A model film is a periodic stack of semiconductor layers with period $L$, and current crosses every layer. The barrier tops lie 100 meV above the mean mobility edge, but you don't know which of the three widths drawn your film has. You plan to find the barrier height from

$$E_Q=-\frac{d}{d(1/k_BT)}\left[\ln\frac{\sigma}{\mathrm{S/cm}}+\frac{e|S|}{k_B}\right],$$

where $\sigma$ is the conductivity and $S$ the thermopower. In this stack, $E_Q$ is the average barrier potential, measured from the mean edge and weighted by the local Joule heat. The calculation assumes a temperature-independent potential, a uniform temperature gradient and no tunnelling.

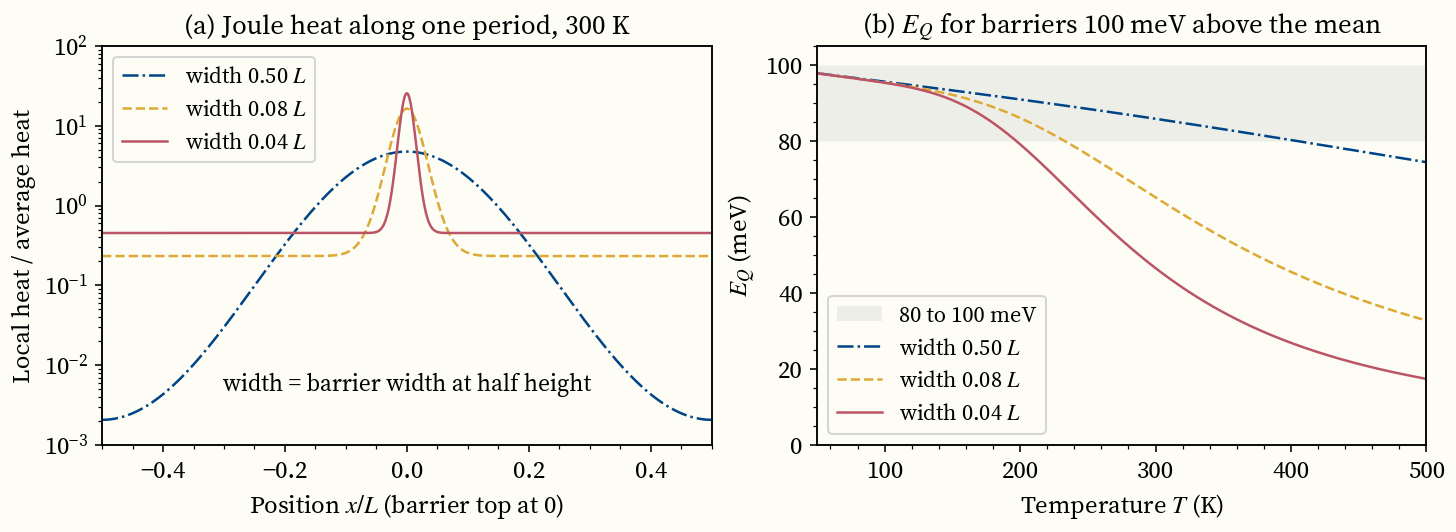

The film's resistance rises on cooling, so you want to work as warm as possible. Around which temperature should you measure the slope so that $E_Q$ gives the height to within 20%, whichever width you have?

**A.** 120 K  
**B.** 180 K  
**C.** 220 K  
**D.** 350 K

**Answer: B.**

In panel (b), the thinnest barrier sets the limit: its solid curve leaves the shaded band between options B and C. At B all three curves are still inside.

Panel (a) shows why thinness matters. At 300 K the solid curve has the sharpest peak, yet outside it the heat stays at about 0.45 of the average over roughly 0.9 of the period. That ground therefore releases $0.45\times0.9\approx0.4$ of all the heat, and its low potential pulls $E_Q$ far below the barrier height. Cooling shifts the heat back to the barrier.

**Why the others fail**

- **A** meets the accuracy target for every width, but it is colder than B and so costs signal through a higher resistance.
- **C** works for the two broader barriers. For the thinnest, $E_Q$ is only a little above 70 meV, an error of more than a quarter.
- **D** works only if you already know that the barrier is the broadest one. Both other curves are far below the band.